\section*{Escape of the Li$^{2+}$ resonance line at large depth: comments in the margin}

\noindent\textbf{The passage.} Let $P(\tau)$ be the profile-averaged transmission along a path of line-centre depth $\tau$. For $\tau\to\infty$,
\begin{equation}
P_{\mathrm D}(\tau)\sim\frac{1}{\tau\sqrt{\pi\ln\tau}}\quad\text{(Doppler)},\qquad
P_{\mathrm L}(\tau)\sim\frac{1}{\sqrt{\pi\tau}}\quad\text{(Lorentz)} .
\end{equation}
At equal line-centre depth the Lorentz line therefore transmits more, by a factor that tends to $\sqrt{\tau\ln\tau}$.

\paragraph{Comment 1, on ``profile-averaged''.}
Measure frequency from the line centre in units of a fixed width $\Delta$, so that $x=(\nu-\nu_0)/\Delta$, and normalise the profile by $\int\phi(x)\,dx=1$. A photon is emitted at one end of a uniform, static path with probability density $\phi(x)$ and absorbed with the same profile. Stimulated emission and scattering back into the path are left out. With $n$ absorbing ions per volume, path length $\ell$ and absorption oscillator strength $f$,
\begin{equation}
P=\int_{-\infty}^{\infty}\phi(x)\,e^{-D\phi(x)}\,dx,\qquad
D=\frac{e^2 f}{4\varepsilon_0 m_e c}\,\frac{n\ell}{\Delta},\qquad \tau=D\,\phi(0).
\end{equation}
The quantity $D$ counts ions, whereas $\tau$ also contains the height of the profile. A comparison of two line shapes must say which of the two is held fixed.

\paragraph{Comment 2, on the Doppler limit.}
Take $\Delta=\nu_0\sqrt{2k_{\mathrm B}T_i/(Mc^2)}$, the $1/e$ half-width for ions of mass $M$ and temperature $T_i$. Then $\phi=e^{-x^2}/\sqrt\pi$ and $\tau=D/\sqrt\pi$. The substitution $u=\tau e^{-x^2}$ on each half of the line gives
\begin{equation}
P_{\mathrm D}=\frac{1}{\tau\sqrt{\pi}}\int_0^{\tau}\frac{e^{-u}\,du}{\sqrt{\ln(\tau/u)}}
=\frac{1}{\tau\sqrt{\pi\ln\tau}}\int_0^{\tau}\frac{e^{-u}\,du}{\sqrt{1-\ln u/\ln\tau}} .
\end{equation}
The last integrand tends to $e^{-u}$ at fixed $u$, but it diverges at $u=\tau$, so the limit needs a split at $u=\sqrt\tau$. Below the split the root is at least $1/\sqrt2$. The integrand is then bounded by $\sqrt2\,e^{-u}$, and dominated convergence gives 1. Above the split, $e^{-u}\le e^{-\sqrt\tau}$, and
\begin{equation}
\int_0^\tau\frac{du}{\sqrt{\ln(\tau/u)}}=\tau\int_0^\infty\frac{e^{-s}}{\sqrt s}\,ds=\tau\sqrt\pi ,
\end{equation}
so this part is at most $\tau\sqrt{\pi\ln\tau}\,e^{-\sqrt\tau}$, which vanishes. The Doppler law follows.

Expanding the root below the split, with $\int_0^\infty e^{-u}\ln u\,du=-\gamma_{\mathrm E}$ (Euler's constant), gives the next term:
\begin{equation}
P_{\mathrm D}=\frac{1}{\tau\sqrt{\pi\ln\tau}}\left[1-\frac{\gamma_{\mathrm E}}{2\ln\tau}+O\!\left(\frac1{\ln^2\tau}\right)\right].
\end{equation}
The relative error of the leading law falls as a logarithm of the depth.

\paragraph{Comment 3, on where the escaping photons sit.}
Call $x_e$ the edge at which the remaining depth is 1. For the Doppler line $x_e=\sqrt{\ln\tau}$, and the fraction emitted beyond it is
\begin{equation}
\operatorname{erfc}\!\left(\sqrt{\ln\tau}\right)\sim\frac{1}{\tau\sqrt{\pi\ln\tau}} ,
\end{equation}
which has the coefficient of the full result. The factor $1/\tau$ is the drop of the profile from centre to edge. The factor $1/\sqrt{\ln\tau}$ comes from its steepness there.

For a Lorentz line in units of its half-width, the edge tends to $x_e=\sqrt\tau$ and the fraction beyond it to $2/(\pi\sqrt\tau)$. This has the right power of $\tau$, but exceeds the limit law by the factor $2/\sqrt\pi$. The edge picture thus predicts directions and powers, while the Lorentz coefficient needs the integral.

\paragraph{Comment 4, on the Lorentz limit and on collisional wings.}
Let collisions have a Lorentz half-width at half-maximum $\gamma$ in frequency, and let $a=\gamma/\Delta$. If they act independently of the thermal motion, the profile is the convolution
\begin{equation}
\phi(x)=\frac{a}{\pi^{3/2}}\int_{-\infty}^{\infty}\frac{e^{-t^2}\,dt}{(x-t)^2+a^2} .
\end{equation}
Since $x^2\le2(x-t)^2+2t^2$, the ratio $x^2/[(x-t)^2+a^2]$ is at most $2+2t^2/a^2$. Dominated convergence then gives $x^2\phi(x)\to a/\pi$ for $|x|\to\infty$. A pure Lorentz profile has the same limit.

Now put $x=s\sqrt D$ and $w=D\phi(s\sqrt D)$, so that
\begin{equation}
\sqrt D\,P=\int_{-\infty}^{\infty}w\,e^{-w}\,ds,\qquad w\to\frac{a}{\pi s^2}\quad(D\to\infty).
\end{equation}
The integrand is bounded by $1/e$ and also by $C/s^2$, where $C$ is the largest value of $x^2\phi$. The limit may therefore be taken inside the integral. With $y=1/s$,
\begin{equation}
\sqrt D\,P\to2\int_0^\infty\frac a\pi\,e^{-ay^2/\pi}\,dy=\sqrt a,\qquad
P\sim\sqrt{\frac aD}=\left[\frac{4\varepsilon_0m_ec\,\gamma}{e^2f\,n\ell}\right]^{1/2}.
\end{equation}
The thermal width has dropped out. For a pure Lorentz line $\phi(0)=1/(\pi a)$, hence $D=\pi a\tau$ and $P_{\mathrm L}\sim1/\sqrt{\pi\tau}$. In that case the substitution $x=a\tan\theta$ also gives a closed form at every depth, with $I_0$ the modified Bessel function:
\begin{equation}
P_{\mathrm L}=\frac1\pi\int_{-\pi/2}^{\pi/2}e^{-\tau\cos^2\theta}\,d\theta=e^{-\tau/2}I_0(\tau/2).
\end{equation}

\paragraph{Comment 5, a question of response.}
A model discharge emits the $2p\to1s$ line of Li$^{2+}$. The non-relativistic hydrogen-like formula with a fixed nucleus and nuclear charge number $Z=3$ gives $\nu_0=3Z^2E_h/(8h)$, where $E_h$ is the Hartree energy. The wavelength is 13.5 nm, and $f=2^{13}/3^9$ for every $Z$. Fine structure is left out, so one line carries all of $f$. The ion mass is 7 amu. Assumed are an ion temperature $k_{\mathrm B}T_i$ of 20 eV, a density of ground-state Li$^{2+}$ of 10¹⁷ cm$^{-3}$ and a path of 1 mm. The starting line is purely Doppler-broadened, with all damping set to zero.

In which direction, and by what factor, does $P$ respond to each of these changes?
\begin{enumerate}
\item The ion density doubles.
\item The ion temperature rises fourfold at fixed ion density.
\item The Doppler shape is exchanged for a Lorentz shape at fixed $\tau$.
\item Collisions with an assumed $a=1$ are added at fixed ion density and temperature.
\item Starting from the line of change 4, the densities of the ions and of their collision partners double together, with $\gamma$ proportional to density.
\end{enumerate}

\paragraph{Comment 6, the answer by reasoning.}
\emph{Change 1: down, to somewhat less than half.} The depth doubles, so the edge moves to where the profile is half as high. The Gaussian is also steeper there, which takes away a little more.

\emph{Change 2: up, to somewhat more than twice.} The thermal width doubles, and the same ions are spread over twice the frequency range. The depth halves, and the argument of change 1 runs backwards.

\emph{Change 3: up, by a factor that grows with depth.} The edge moves out from $\sqrt{\ln\tau}$ to $\sqrt\tau$ half-widths, but the Lorentz wing holds far more of the emission beyond its edge.

\emph{Change 4: up, for two reasons.} Collisions lower the line centre, and they raise the wings through which photons leave.

\emph{Change 5: no change in the limit.} The number of ions and the height of the wing both double, so the depth at a given frequency in the wing rises fourfold. The edge therefore moves out to twice the distance, and beyond it the doubled wing holds the same fraction of the emission as before. The limit law contains $\gamma/n$, which stays fixed.

\paragraph{Comment 7, the answer by calculation.}
The starting values are $D=$ 63.5 and $\tau=$ 35.8. The Doppler law gives $P=$ 0.832\,\%, and the integral of Comment 1 gives 0.798\,\%. For the first four changes the laws yield the factors
\begin{equation}
\frac12\sqrt{\frac{\ln\tau}{\ln2\tau}},\qquad
2\sqrt{\frac{\ln\tau}{\ln(\tau/2)}},\qquad
\sqrt{\tau\ln\tau},\qquad
\sqrt{\frac aD}\;\tau\sqrt{\pi\ln\tau},
\end{equation}
and for the fifth the factor 1. The last column below uses the full integral over the profile before and after each change.

\begin{center}
\begin{tabular}{llll}
Change & Direction & Factor, limit law & Factor, integral\\ \hline
1. Density doubled & down & 0.458 & 0.459\\
2. Temperature fourfold & up & 2.23 & 2.23\\
3. Lorentz shape, same $\tau$ & up & 11.3 & 11.9\\
4. Collisions added & up & 15.1 & 15.7\\
5. All densities doubled & none in the limit & 1 & 1.01
\end{tabular}
\end{center}

The two causes in change 4 can be separated. The convolved profile has $\phi(0)=e^{a^2}\operatorname{erfc}(a)/\sqrt\pi$, so the line-centre depth falls from 35.8 to 15.3. A Doppler line of that lower depth would, by its limit law, transmit 2.68 times as much as the starting line. The remaining factor of 5.63 belongs to the wings. In this model the change of shape thus contributes more than the loss of central depth.

Changes 1 and 5 both double the number of absorbing ions. The first lowers the transmission to less than half, while the second leaves its limit untouched. In change 5 the growth of $\gamma$ offsets the added ions; at fixed $\gamma$ the limit law $P\sim\sqrt{a/D}$ would give a factor of $1/\sqrt2$. These factors apply to one flight along the stated path, with equal emission and absorption profiles.

Change 3 exchanges the line shape at fixed $\tau$, and the figure shows the transmission $P$ against $\tau$ for the pure Doppler and the pure Lorentz line, each from the full integral and from its limit law. The gap between the two shapes widens with depth. At the starting depth of 35.8 each law lies close to its integral, whereas towards $\tau=1$ the Doppler law rises far above it.

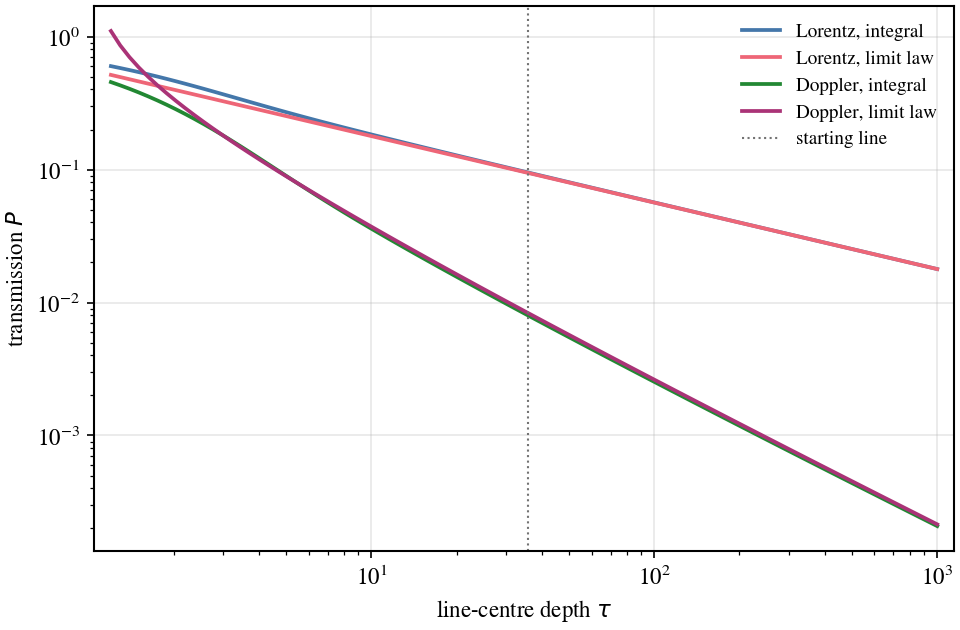

